# Construction and dimension of the complementary auxiliary basis

## Premises

**Student:** I already have an orbital basis and an auxiliary basis. Why does F12 theory need a third set, and why isn't its size simply the number of auxiliary functions?

**Lecturer:** Let us fix the premises first. All functions are real, square-integrable functions of one electron's position, with $\langle f|g\rangle=\int fg\,d^3r$. The orbital basis consists of $n_P$ normalised, linearly independent functions $\chi_\mu$, which span a space $\mathcal P$. The auxiliary basis consists of $n_A$ normalised functions $a_i$, which may depend linearly on one another and on the $\chi_\mu$.

Collect all $N=n_P+n_A$ functions in a row $\phi=(\chi,a)$, so that a column of coefficients $y$ represents the function $\phi y$. This union spans a space $\mathcal U$ and has the overlap matrix

$$S=\begin{pmatrix}S_{PP}&S_{PA}\\S_{AP}&S_{AA}\end{pmatrix},\qquad S_{AP}=S_{PA}^T. \tag{1}$$

Since the $\chi_\mu$ are independent, $S_{PP}$ is positive definite; call its smallest eigenvalue $s$. A hat marks an orthogonal projector, and $1$ stands for the identity of whatever size is needed.

The complementary space $\mathcal C$ is the set of functions in $\mathcal U$ that are orthogonal to all of $\mathcal P$. A complementary auxiliary basis set, or CABS, is an orthonormal basis of $\mathcal C$. Any $f$ in $\mathcal U$ splits as $\hat Pf+(1-\hat P)f$. The first part lies in $\mathcal P$, which is contained in $\mathcal U$, so the second part lies in $\mathcal U$ too and hence in $\mathcal C$. Therefore

$$\mathcal U=\mathcal P\oplus\mathcal C,\qquad \hat C=\hat U-\hat P. \tag{2}$$

**Student:** That defines the space. It doesn't tell me what it is for.

**Lecturer:** Divide the orbital space into mutually orthogonal occupied and virtual parts, $\hat P=\hat O+\hat V$. We define the strong-orthogonality projector that acts on the explicitly correlated pair functions as

$$\hat Q_{12}=(1-\hat O_1)(1-\hat O_2)-\hat V_1\hat V_2,$$

where the subscripts label the electrons. Insert $\hat V=\hat P-\hat O$ and multiply out. The terms $\hat O_1\hat O_2$ cancel, leaving

$$\hat Q_{12}=1-\hat P_1\hat P_2-\hat O_1(1-\hat P_2)-(1-\hat P_1)\hat O_2.$$

The factor $1-\hat P$ projects onto an infinite-dimensional space. The resolution-of-the-identity approximation replaces the one-electron identity in this factor by $\hat U$. By (2), the outcome is

$$\hat Q_{12}\approx1-\hat P_1\hat P_2-\hat O_1\hat C_2-\hat C_1\hat O_2, \tag{3}$$

in which each subtracted term is a finite sum over orbital pairs. Because $\hat P\hat C=0$, the three subtracted terms are projectors whose mutual products vanish. The right side of (3) is then itself a projector.

## The dimension

**Student:** Then (2) gives $\dim\mathcal C=N-n_P=n_A$, as I said.

**Lecturer:** You have assumed that $\mathcal U$ has dimension $N$. The squared norm of a combination is

$$\|\phi y\|^2=y^TSy,$$

so $S$ has no negative eigenvalue. Expand $y$ in the eigenvectors of $S$. The quadratic form is a sum of non-negative terms, and it vanishes if and only if $Sy=0$. The linear map $y\mapsto\phi y$ thus has the same null space as $S$, and its image is $\mathcal U$. The rank–nullity theorem gives $\dim\mathcal U=\operatorname{rank}S$, and (2) gives

$$\dim\mathcal C=\operatorname{rank}S-n_P. \tag{4}$$

Your count holds when $S$ is nonsingular. Each independent linear relation among the $N$ functions lowers it by one. An auxiliary function that repeats an orbital function is one such relation.

## First construction: a null space

**Student:** A dimension is not yet a basis. How do I get the coefficients?

**Lecturer:** Begin by orthonormalising the union. Diagonalise $S=W\Lambda W^T$, with $W$ orthogonal and the eigenvalues $\lambda_j$ in ascending order. Choose a threshold $\tau\ge0$. Keep the $r_\tau$ eigenvectors with $\lambda_j>\tau$ as the columns of $W_k$, and put the dropped ones in $W_d$. The corresponding diagonal matrices of eigenvalues are $\Lambda_k$ and $\Lambda_d$. Define

$$X=W_k\Lambda_k^{-1/2},\qquad u=\phi X. \tag{5}$$

Then $X^TSX=\Lambda_k^{-1/2}\Lambda_k\Lambda_k^{-1/2}=1$, so the functions $u$ are orthonormal. For $\tau=0$, each dropped combination has zero norm and is the zero function. In that case the $u$ are a basis of $\mathcal U$, and $r_0=\operatorname{rank}S$.

Next let $J$ be the first $n_P$ columns of the $N\times N$ identity, so that $\chi=\phi J$. The overlap of the orbital basis with the new functions is

$$S_{PU}=J^TSX=J^TW_k\Lambda_k^{1/2}. \tag{6}$$

A function $uz$ is orthogonal to every $\chi_\mu$ if and only if $S_{PU}z=0$. We need the null space of this $n_P\times r_\tau$ matrix.

Multiplying from the left by an invertible matrix leaves a null space unchanged. We may therefore work with the orthonormal orbital functions $p=\chi S_{PP}^{-1/2}$ and their overlap with $u$, whose full singular value decomposition is

$$M=S_{PP}^{-1/2}S_{PU}=LDZ^T.$$

Here $L$ and $Z$ are square orthogonal matrices of orders $n_P$ and $r_\tau$, and $D$ is rectangular and diagonal. Take the right singular vectors with zero singular value.

**Student:** But a matrix with $n_P$ rows has at most $n_P$ singular values. If none of them vanishes, I have nothing to take.

**Lecturer:** That requires a convention. We assign the singular value zero to every column of $Z$ whose corresponding column of $D$ is zero, including all columns beyond the first $n_P$. Equivalently, we take the eigenvectors of $M^TM$ with eigenvalue zero. Collect them in $Z_0$. Since $\|Mz\|=\|DZ^Tz\|$, they span the null space of $M$, which is that of $S_{PU}$. The first construction is

$$c^{\mathrm I}=\phi XZ_0,\qquad m_{\mathrm I}=r_\tau-\operatorname{rank}M, \tag{7}$$

where $m_{\mathrm I}$ is the number of functions. They are orthonormal because $Z_0^TX^TSXZ_0=Z_0^TZ_0=1$, and orthogonal to $\mathcal P$ because $S_{PU}Z_0=0$.

**Student:** Now there is a second rank to determine. What if a singular value is small and I can't tell whether it counts as zero?

**Lecturer:** We can compute them. From (6) and $S=W_k\Lambda_kW_k^T+W_d\Lambda_dW_d^T$,

$$S_{PU}S_{PU}^T=J^TW_k\Lambda_kW_k^TJ=S_{PP}-J^TW_d\Lambda_dW_d^TJ.$$

Multiply on both sides by $S_{PP}^{-1/2}$:

$$MM^T=1-S_{PP}^{-1/2}J^TW_d\Lambda_dW_d^TJS_{PP}^{-1/2}. \tag{8}$$

At $\tau=0$ we have $\Lambda_d=0$, so $MM^T=1$. Then $n_P$ singular values equal one, and the remaining right singular vectors belong to zero. Equation (7) delivers $\operatorname{rank}S-n_P$ orthonormal functions in $\mathcal C$, and by (4) they are a basis of it.

## Second construction: the Schur complement

**Student:** That seems roundabout. Why not subtract from each auxiliary function its component in the orbital space?

**Lecturer:** That is the second construction. Write the projected functions as $\tilde a=a-\chi B$. Orthogonality to the orbital basis requires $S_{PA}-S_{PP}B=0$, so

$$B=S_{PP}^{-1}S_{PA},\qquad\tilde a=(1-\hat P)a.$$

Their overlap matrix is $S_{AA}-S_{AP}B-B^TS_{PA}+B^TS_{PP}B$. The last two terms cancel, and what remains is the Schur complement of $S_{PP}$ in $S$:

$$\Sigma=S_{AA}-S_{AP}S_{PP}^{-1}S_{PA}. \tag{9}$$

The $\tilde a$ lie in $\mathcal C$. They also span it: any $f$ in $\mathcal C$ can be written as $\chi y_P+ay_A$, and applying $1-\hat P$, which leaves $f$ unchanged, gives $f=\tilde ay_A$.

They need not be orthonormal or independent, so treat them as we treated the union. Diagonalise $\Sigma$, with ascending eigenvalues $\kappa_j$. Keep the $m_{\mathrm{II}}$ eigenvectors with $\kappa_j>\tau$ as the columns of $Y_k$, and put their eigenvalues in the diagonal matrix $K_k$. Then

$$c^{\mathrm{II}}=(a-\chi B)\,Y_kK_k^{-1/2} \tag{10}$$

is an orthonormal set. At $\tau=0$ it is a basis of $\mathcal C$ with $\operatorname{rank}\Sigma$ members.

**Student:** So the dimension is now the rank of a different matrix. Show me from the matrices that the two counts agree.

**Lecturer:** The change from $(\chi,a)$ to $(\chi,\tilde a)$ is made by a block triangular matrix $T$, and block multiplication gives

$$T=\begin{pmatrix}1&-B\\0&1\end{pmatrix},\qquad T^TST=\begin{pmatrix}S_{PP}&0\\0&\Sigma\end{pmatrix}. \tag{11}$$

Since $\det T=1$, this transformation preserves rank, and $\operatorname{rank}S=n_P+\operatorname{rank}\Sigma$. That is (4) again.

**Student:** The two recipes still needn't give the same functions.

**Lecturer:** They give two orthonormal bases of one space, so $c^{\mathrm{II}}=c^{\mathrm I}\Omega$ with $\Omega$ orthogonal. Because $\Omega\Omega^T=1$, the sum $\hat C=\sum_j|c_j\rangle\langle c_j|$ is the same for both. Equation (3) contains the CABS through this projector alone, so at $\tau=0$ the two constructions give the same approximation to $\hat Q_{12}$.

## A positive threshold

**Student:** Then why would I ever drop an eigenvalue that isn't zero?

**Lecturer:** Look at (5). The function made from the eigenvector $w_j$ has the coefficient vector $w_j/\sqrt{\lambda_j}$. A symmetric error $\delta S$ in the overlap matrix changes its computed squared norm by $w_j^T\,\delta S\,w_j/\lambda_j$. This can be as large as $\|\delta S\|/\lambda_j$, where $\|\delta S\|$ is the spectral norm. A positive threshold bounds the change by $\|\delta S\|/\tau$.

**Student:** But then you discard functions that aren't zero, and they mix orbital and auxiliary functions. The kept space may no longer contain $\mathcal P$. You used that containment in (2), so your dimension formula has lost its proof.

**Lecturer:** It needs a new proof and one more premise. Equations (7) and (8) hold for any threshold. Take a unit vector $y$ of length $n_P$ and put $v=JS_{PP}^{-1/2}y$. Since $J^TJ=1$,

$$\|v\|^2=y^TS_{PP}^{-1}y\le\frac1s.$$

Every dropped eigenvalue lies between $0$ and $\tau$, so

$$0\le v^TW_d\Lambda_dW_d^Tv\le\tau\|v\|^2\le\frac\tau s.$$

Inserting this in (8) bounds each of the $n_P$ eigenvalues $\sigma^2$ of $MM^T$:

$$1-\frac\tau s\le\sigma^2\le1. \tag{12}$$

The additional premise is $\tau<s$. Under it, $MM^T$ is positive definite, $M$ has rank $n_P$, and

$$m_{\mathrm I}=r_\tau-n_P\qquad(0\le\tau<s). \tag{13}$$

So the formula survives, with the rank of the union read as the number of eigenvalues above the threshold.

Equation (12) also answers your worry about containment. The projection of the normalised orbital function $py$ onto the kept space has squared norm $y^TMM^Ty$. The squared norm that it loses is therefore at most $\tau/s$.

**Student:** Does that loss spoil the orthogonality of the CABS to the orbitals?

**Lecturer:** No. We formed $S_{PU}$ with the complete orbital functions, and $S_{PU}Z_0=0$ holds at any threshold. In the second construction every $\tilde a_i$ is orthogonal to $\mathcal P$ before anything is dropped. Both truncated sets span subspaces of $\mathcal C$, so the right side of (3) remains a projector with either of them.

**Student:** Is $\tau<s$ really needed, or is it just convenient for the proof?

**Lecturer:** Without it, (13) can be false. Take two orbital functions with overlap $1-s$, where $0<s<1$, and one auxiliary function orthogonal to both. The eigenvalues of $S$ are $s$, $1$ and $2-s$. A threshold with $s\le\tau<1$ drops the difference of the two orbital functions. Now $r_\tau-n_P=0$, although the auxiliary function is kept and is orthogonal to $\mathcal P$. The general count (7) gives the right answer, one, because the rank of $M$ has fallen to one.

If you form the union from the orthonormal functions $p$ in place of $\chi$, then $s=1$ and the premise becomes $\tau<1$.

**Student:** Suppose the premise holds and I use the same threshold in both constructions. Are they still equivalent?

**Lecturer:** They need not be, because they test different quotients. The function $\tilde ay$ has squared norm $y^T\Sigma y$, and its coefficients in the union are $-By$ and $y$. Its Rayleigh quotients for $\Sigma$ and for $S$ are

$$\frac{y^T\Sigma y}{\|y\|^2}\qquad\text{and}\qquad\frac{y^T\Sigma y}{\|y\|^2+\|By\|^2}.$$

The second cannot exceed the first.

To turn this into a statement about dimensions, apply the elimination (11) to $S-\tau1$. For $\tau<s$ its upper left block $S_{PP}-\tau1$ is positive definite, and the Schur complement of that block is

$$\Sigma_\tau=S_{AA}-\tau1-S_{AP}(S_{PP}-\tau1)^{-1}S_{PA}.$$

By Sylvester's law of inertia, a transformation $T^T(\cdot)T$ with invertible $T$ preserves the number of positive eigenvalues of a symmetric matrix. The matrix $S-\tau1$ has $r_\tau$ of them, and the upper left block accounts for $n_P$. By (13), $\Sigma_\tau$ therefore has $m_{\mathrm I}$ positive eigenvalues. By definition, $\Sigma-\tau1$ has $m_{\mathrm{II}}$.

Now use the identity

$$(S_{PP}-\tau1)^{-1}-S_{PP}^{-1}=\tau S_{PP}^{-1}(S_{PP}-\tau1)^{-1},$$

which follows on multiplying both sides by $S_{PP}(S_{PP}-\tau1)$. It gives

$$(\Sigma-\tau1)-\Sigma_\tau=\tau S_{AP}S_{PP}^{-1}(S_{PP}-\tau1)^{-1}S_{PA}. \tag{14}$$

The two inverses commute and are positive definite, so the right side is positive semidefinite. Thus $\Sigma-\tau1$ is positive definite on any subspace on which $\Sigma_\tau$ is. The number of positive eigenvalues is the largest dimension of such a subspace, and hence

$$m_{\mathrm I}\le m_{\mathrm{II}}\le\operatorname{rank}S-n_P\qquad(0\le\tau<s). \tag{15}$$

If $\tau$ also lies below the smallest nonzero eigenvalue of $S$, then $r_\tau=\operatorname{rank}S$. Both inequalities become equalities, and both constructions span all of $\mathcal C$.

## Numerical illustration: H₂ at a short bond length

**Student:** I would like to see the two counts actually differ.

**Lecturer:** Take H₂ with its nuclei a distance $R$ = 0.5 bohr apart, and a model basis of normalised s-type Gaussians $(2\zeta/\pi)^{3/4}e^{-\zeta|\mathbf r-\mathbf A|^2}$. Consider two of them, with exponents $\zeta$ and $\eta$ and centres a distance $d$ apart. Completing the square turns the product of their exponentials into a Gaussian of exponent $\zeta+\eta$ times $e^{-\zeta\eta d^2/(\zeta+\eta)}$. That Gaussian integrates to $[\pi/(\zeta+\eta)]^{3/2}$, so the overlap is

$$\left(\frac{2\sqrt{\zeta\eta}}{\zeta+\eta}\right)^{3/2}\exp\left(-\frac{\zeta\eta\,d^2}{\zeta+\eta}\right). \tag{16}$$

The orbital basis has one Gaussian on each nucleus, with the assumed exponent $\zeta$ = 0.4 bohr⁻². The auxiliary basis has five members:

- $a_1$ and $a_2$ repeat the two orbital functions;
- $a_3$ and $a_4$ sit on the nuclei, with the assumed exponent $\eta$ = 1.6 bohr⁻²;
- $a_5$ sits at the bond midpoint, with exponent $\zeta$.

Thus $n_P=2$, $n_A=5$ and $N=7$. The numbers that follow belong to this model basis.

**Student:** The copies give two linear relations. Where is the near dependence?

**Lecturer:** In the midpoint function. Put $x=\zeta R^2/4$. By (16), the orbital functions have overlap $e^{-2x}$, and each has overlap $e^{-x/2}$ with $a_5$. The vector $(1,1)^T$ is an eigenvector of $S_{PP}$ with eigenvalue $1+e^{-2x}$, and the other eigenvalue is

$$s=1-e^{-2x}=2x+O(x^2).$$

Equation (9) gives the squared norm of the projected midpoint function:

$$\Sigma_{55}=1-\frac{2e^{-x}}{1+e^{-2x}}=1-\frac1{\cosh x}=\frac{x^2}2+O(x^4).$$

As the bond shortens, $s$ falls as $R^2$ and $\Sigma_{55}$ falls as $R^4$. At our distance, $s$ = 0.0488 and $\Sigma_{55}$ = 3.12 × 10⁻⁴.

Diagonalising $S$ and $\Sigma$ gives two zero eigenvalues each, from the copies, and the following positive ones.

| $j$ | $\lambda_j$ of $S$ | $\kappa_j$ of $\Sigma$ |
|---|---|---|
| 3 | 2.04 × 10⁻⁴ | 2.56 × 10⁻⁴ |
| 4 | 0.0511 | 0.119 |
| 5 | 0.228 | 0.848 |
| 6 | 0.687 | none |
| 7 | 6.03 | none |

So $\operatorname{rank}S=5$ and $\dim\mathcal C=5-2=3=\operatorname{rank}\Sigma$. In the unit eigenvector of $\lambda_3$, the squared coefficient of the midpoint function is 0.80, more than all the others together.

**Student:** Equal counts wouldn't convince me that the spaces are equal.

**Lecturer:** Then compare the projectors, through

$$\Delta=\tfrac12\operatorname{tr}\,(\hat C_{\mathrm I}-\hat C_{\mathrm{II}})^2=\tfrac12(m_{\mathrm I}+m_{\mathrm{II}})-\sum_{i,j}\langle c_i^{\mathrm I}|c_j^{\mathrm{II}}\rangle^2.$$

This is half the squared Frobenius norm of their difference, so it vanishes if and only if the spaces coincide. The sum contains $Z_0$ through $Z_0Z_0^T$, which by the singular value decomposition equals $1-M^T(MM^T)^{-1}M$ when $M$ has rank $n_P$.

Take three thresholds, all smaller than $s$. The first lies below $\lambda_3$, the second is $\sqrt{\lambda_3\kappa_3}$, and the third lies above $\kappa_3$.

| $\tau$ | $r_\tau$ | $m_{\mathrm I}$ | $m_{\mathrm{II}}$ | $\Delta$ |
|---|---|---|---|---|
| 10⁻⁸ | 5 | 3 | 3 | 0 |
| 2.29 × 10⁻⁴ | 4 | 2 | 3 | 0.500 |
| 0.001 | 4 | 2 | 2 | 1.23 × 10⁻⁵ |

In every row $m_{\mathrm I}=r_\tau-2$, as (13) requires. In the first row, the two redundant copies are all that is removed, and both constructions give the whole of $\mathcal C$. In the second, the threshold separates $\lambda_3$ from $\kappa_3$. The first construction then gives a two-dimensional subspace of the three-dimensional space that the second retains, which makes $\Delta=1/2$.

In the third row the dimensions agree again, but $\Delta$ is not zero: the two constructions have removed different directions from $\mathcal C$. There the largest squared norm that a normalised orbital function loses from the kept union space is $1-\sigma_{\min}^2$ = 1.05 × 10⁻⁵, within the bound $\tau/s$ = 0.0205 from (12). At this threshold, either construction turns the five auxiliary functions into two orthonormal CABS functions, each orthogonal to both orbital functions of H₂.

The plot below follows $s$ and the smallest positive eigenvalues $\lambda_3$ and $\kappa_3$ as the bond length varies, with $\zeta$ = 0.4 bohr⁻² and $\eta$ = 1.6 bohr⁻² held fixed. A positive threshold below $\lambda_3$ leaves three CABS functions in both constructions, while one in the narrow strip between $\lambda_3$ and $\kappa_3$ gives $m_{\mathrm I}=2$ and $m_{\mathrm{II}}=3$. Both eigenvalues fall much faster than $s$ as the bond shortens, so the fixed threshold $\tau$ = 0.001 removes a function from the first construction and then from the second while the premise $\tau<s$ still holds.

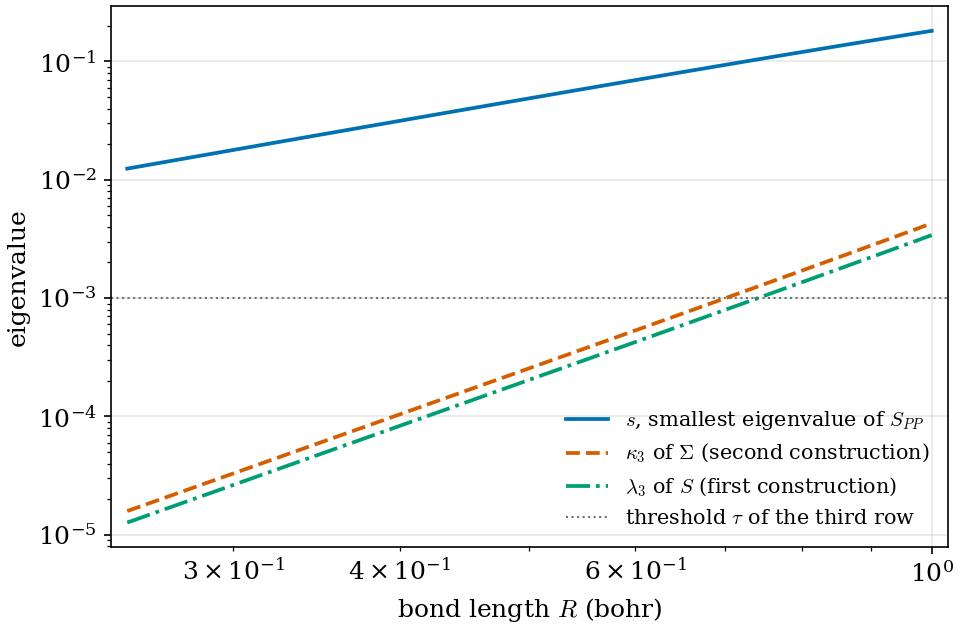

